# Origin dependence of rotatory strengths in a chiral pair of hydrogen molecules

The rotatory strength $R$ sets the sign and size of a circular dichroism band. We computed it for two H₂ molecules in a chiral model geometry, which is not a bound dimer, using the Bethe–Salpeter equation in a finite Gaussian basis. When the coordinate origin moves by $\mathbf a$, the length form of excitation $n$ obeys

$$R_n^L(\mathbf a)=R_n^L(0)+\mathbf a\cdot(\mathbf r_n\times\mathbf d_n),$$

where $\mathbf r_n$ and $\mathbf d_n$ are the transition matrix elements of position and gradient, each divided by $\sqrt2$. For exact states of a Hamiltonian with local potentials the two vectors are parallel and the shift vanishes. Here the finite basis and a response kernel not matched to the orbital energies leave them slightly misaligned. For state 3, the place where the violet line changes sign (Fig. 1a), carried straight down to the dotted line in Fig. 1b, falls between the two molecules. The predicted sign of this weak band therefore depends on which molecule the origin is level with.

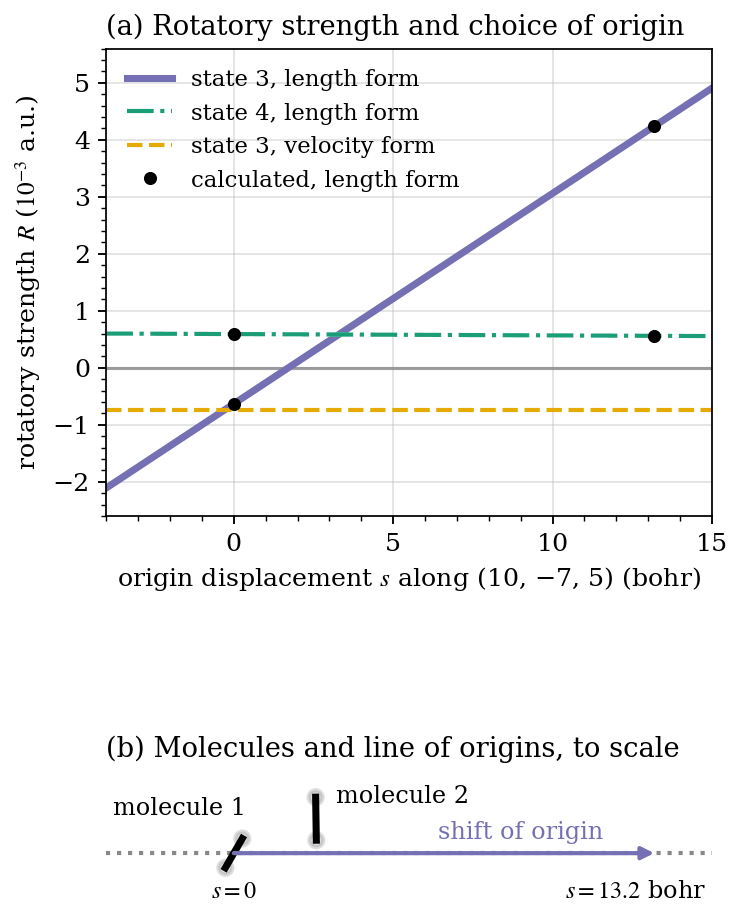

**Figure 1. Rotatory strength under a shift of origin.** (a) Length-form strengths of states 3 and 4, and the velocity-form strength of state 3, against the displacement $s$ of the origin. Dots are calculated values; the lines through them follow from the exact linearity in $\mathbf a$. (b) The molecules projected onto a plane containing the line of origins, on the same horizontal scale as (a). The origin $s=0$ is the midpoint of molecule 1. Strengths are not converged with respect to the basis, and the sign change of state 3 is specific to this basis and method.

Because the law is linear, two calculations predict every other origin on the same line. The dots of state 3 rise from about $-0.6$ to $4.2$ over 13.2 bohr, a slope of $0.36$ per bohr (strengths in $10^{-3}$ a.u.). An origin at $s=-10$ bohr, outside the plotted range, should then give $-0.6-3.6\approx-4$. For an arbitrary origin in space, three displacements in independent directions, added to the starting point, determine the whole vector $\mathbf r_n\times\mathbf d_n$. This holds for any molecule treated in this way, provided that the basis functions stay attached to the atoms.

The same law limits what a flat line can show. State 4 barely responds, either because its $\mathbf r_n\times\mathbf d_n$ is small or because that vector is nearly perpendicular to the chosen direction; one line of origins cannot separate these cases. Nor does agreement between the two forms at one origin certify the length form: for state 3 they coincide close to $s=0$ and separate steadily on either side. The velocity form replaces $\mathbf r_n$ by $\mathbf d_n$ divided by the excitation energy, so its cross product is zero for every displacement.